Sixteen-matrix basis: limits and scaling of exchange terms in a Cr-doped Bi₂Se₃ model

1. Basis and completeness

Take η = diag(1, −1, −1, −1) and 4×4 matrices with {γ^μ, γ^ν} = 2η^μν. Define γ₅ = iγ⁰γ¹γ²γ³ and σ^μν = (i/2)[γ^μ, γ^ν]. The sixteen matrices Γ_A are 1 (scalar), four γ^μ (vector), six σ^μν with μ < ν (tensor), four γ^μγ₅ (axial) and γ₅ (pseudoscalar).

Up to phases, these are the products over all subsets of the four γ^μ, so each is invertible. A nonempty even product anticommutes with any of its factors, and an odd product with any γ^μ it lacks. Conjugation by that γ^μ reverses the sign but preserves the trace, so every Γ_A other than 1 is traceless. For A ≠ B, Γ_AΓ_B⁻¹ is a phase times such a traceless element. Hence

tr(Γ_AΓ_B⁻¹) = 4δ_AB.

Multiplying Σ c_AΓ_A = 0 by Γ_B⁻¹ and taking the trace gives c_B = 0. The sixteen matrices are therefore independent and span the sixteen-dimensional space of complex 4×4 matrices:

M = (1/4) Σ_A tr(MΓ_A⁻¹) Γ_A.   (1)

2. Doping terms

Let Pauli matrices τ act on two orbitals and s on spin, with γ⁰ = τ_z, γ^j = iτ_y s_j and γ₅ = τ_x. The model is isotropic before doping and linear in the wavevector k, with velocity v and half-gap m > 0:

H = ħv τ_x s·k + mτ_z + V.

Chromium is represented by a uniform static mean field along z, which adds U₁ + J₁s_z to the orbital τ_z = +1 and U₂ + J₂s_z to the other.

Multiplying Hψ = Eψ by γ⁰ gives (γ⁰E − ħv γ·k − m − M)ψ = 0, so the coupling names refer to M = γ⁰V. Since γ³γ₅ = τ_z s_z and σ¹² = s_z, equation (1) gives

M = ½(U₁ − U₂) 1 + ½(U₁ + U₂) γ⁰ + a γ³γ₅ + b σ¹²,

a = (J₁ + J₂)/2,  b = (J₁ − J₂)/2.

The other twelve coefficients vanish. We absorb the scalar term into m and the vector term into the energy zero. We take J₁ ≥ |J₂|, so the axial coupling a and tensor coupling b are nonnegative.

3. Dimensional analysis

The Γ_A are dimensionless, so every coefficient is an energy. With the length ξ = ħv/m, E/m depends on kξ, a/m and b/m. Define the strength and ratio

λ = max(a, b)/m,  r = min(a, b)/max(a, b).

Along z, s_z = ±1 is conserved. With p = ħv|k_z| the four levels are

E = a ± R₊ and E = −a ± R₋,  R± = √(p² + (m ± b)²).   (2)

In the plane k_z = 0, τ_z s_z is conserved instead. Equation (2) then holds with a and b exchanged and p replaced by q = ħv√(k_x² + k_y²).

4. Weak exchange: λ < 1

The kinetic term anticommutes with γ⁰, so the Hermitian part of γ⁰(H − E) is diagonal, with entries m ± J₁ − E and m ∓ J₂ + E. All are positive for −m + |J₂| < E < m − J₁, so this interval contains no level at any k. Both ends are levels at k = 0. The gap is thus linear in λ:

G = 2m − J₁ − |J₂| = 2m(1 − λ).

The upper two bands are split along z by Δ = 2a + R₊ − R₋. Expanding the roots gives

p ≪ m − b:  Δ = 2(a + b) − bp²/(m² − b²) + O(p⁴),

p ≫ m + b:  Δ = 2a + 2mb/p + O(p⁻³).

The leading tensor contributions, 2b and 2mb/p, meet at p = m, placing the crossover at |k| = 1/ξ. At large momentum the splitting tends to 2a along z and to 2b in the plane, separating the two couplings.

5. Strong exchange: λ > 1

The middle bands of (2) cross where R₊ + R₋ = 2a. This sum increases from 2 max(m, b) at p = 0, so a crossing at p > 0 requires a > max(m, b). Using R₊² − R₋² = 4mb gives R₊ = a + mb/a, and therefore p² = (a² − m²)(a² − b²)/a² and E = −mb/a.

Axial dominance thus produces two point nodes at k_z = ±k₀. Exchanging a and b shows that tensor dominance produces a nodal ring of radius k₀ in the plane. In both cases

k₀ξ = √((λ² − 1)(1 − r²)),  E₀ = −mr.   (3)

The strength factor has the limits

ε = λ − 1 ≪ 1:  √(λ² − 1) = √(2ε) [1 + ε/4 + O(ε²)],

λ ≫ 1:  √(λ² − 1) = λ [1 − 1/(2λ²) + O(λ⁻⁴)].

The leading form √(2ε) lies below the full value and λ lies above it. Define the crossover by their missing it by the same factor: λ² − 1 = λ√(2ε). This reduces to λ³ − λ² − λ − 1 = 0, with root λ* = 1.84, where the factor is 1.19.

The equal-factor condition that defines λ* can be read off logarithmic axes, where the strength factor k₀ξ/√(1 − r²), the same for every r < 1, is plotted against ε = λ − 1 with its two leading forms. The full curve follows √(2ε) near threshold and approaches λ from below at strong exchange. At the marked crossover, ε = 0.84, it lies midway between the two.

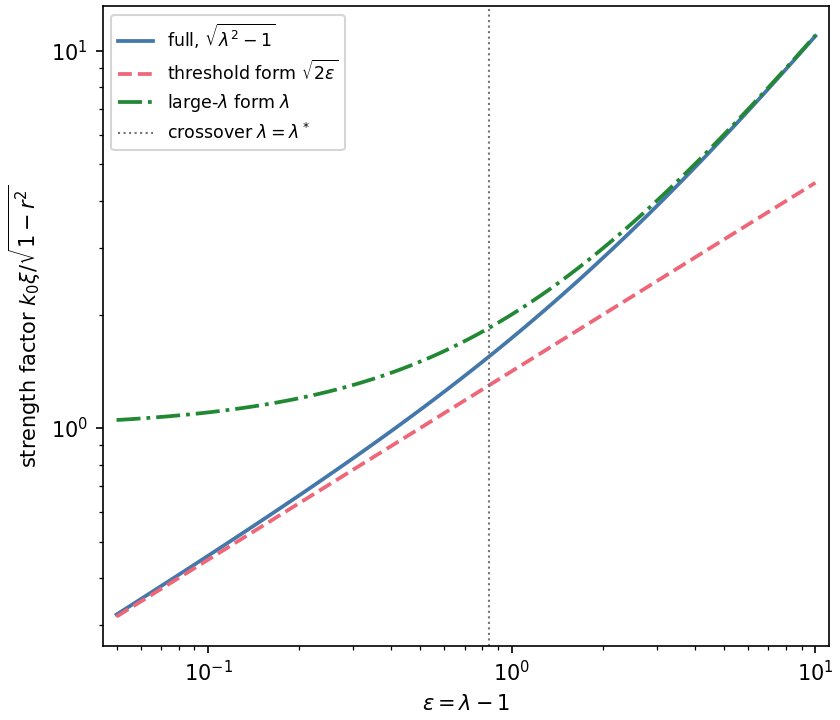

The ratio factor has the limits

r ≪ 1:  √(1 − r²) = 1 − r²/2 + O(r⁴),

δ = 1 − r ≪ 1:  √(1 − r²) = √(2δ) [1 − δ/4 + O(δ²)].

The leading forms meet at r = 1/2. At r = 1, where J₂ = 0, k₀ vanishes; this separates point nodes (J₂ > 0) from the ring (J₂ < 0).

6. Numbers

We identify 2m with the compiled Bi₂Se₃ gap of 0.3 eV (Park 2016). We assume ħv = 3 eV Å, U₁ = U₂ = 0, and J₁ = xI₁, J₂ = xI₂ at Cr fraction x, with assumed I₁ = 2 eV and I₂ = 1 eV. The following results belong to this model.

The length scale is ξ = 2 nm, and the momentum crossover is 1/ξ = 0.500 nm⁻¹. The axial term dominates, with r = 0.333. The gap closes at x_c = 2m/(I₁ + |I₂|) = 0.100, and λ = x/x_c puts the strength crossover at x = 0.184.

x = 0.02:  λ = 0.200, G = 240 meV.

x = 0.05:  λ = 0.500, G = 150 meV.

x = 0.12:  λ = 1.20, k₀ = 0.3127 nm⁻¹; the corrected threshold form gives 0.3130 nm⁻¹.

x = 0.2:  λ = 2, k₀ = 0.8165 nm⁻¹; the corrected large-λ form gives 0.8250 nm⁻¹.

By (3), the nodes lie at E₀ = −50 meV for every x > x_c. Changing v leaves G, x_c and E₀ unchanged and scales k₀ as 1/v. Reversing the sign of I₂ exchanges a and b, turning the point nodes into a ring with the same k₀ and E₀.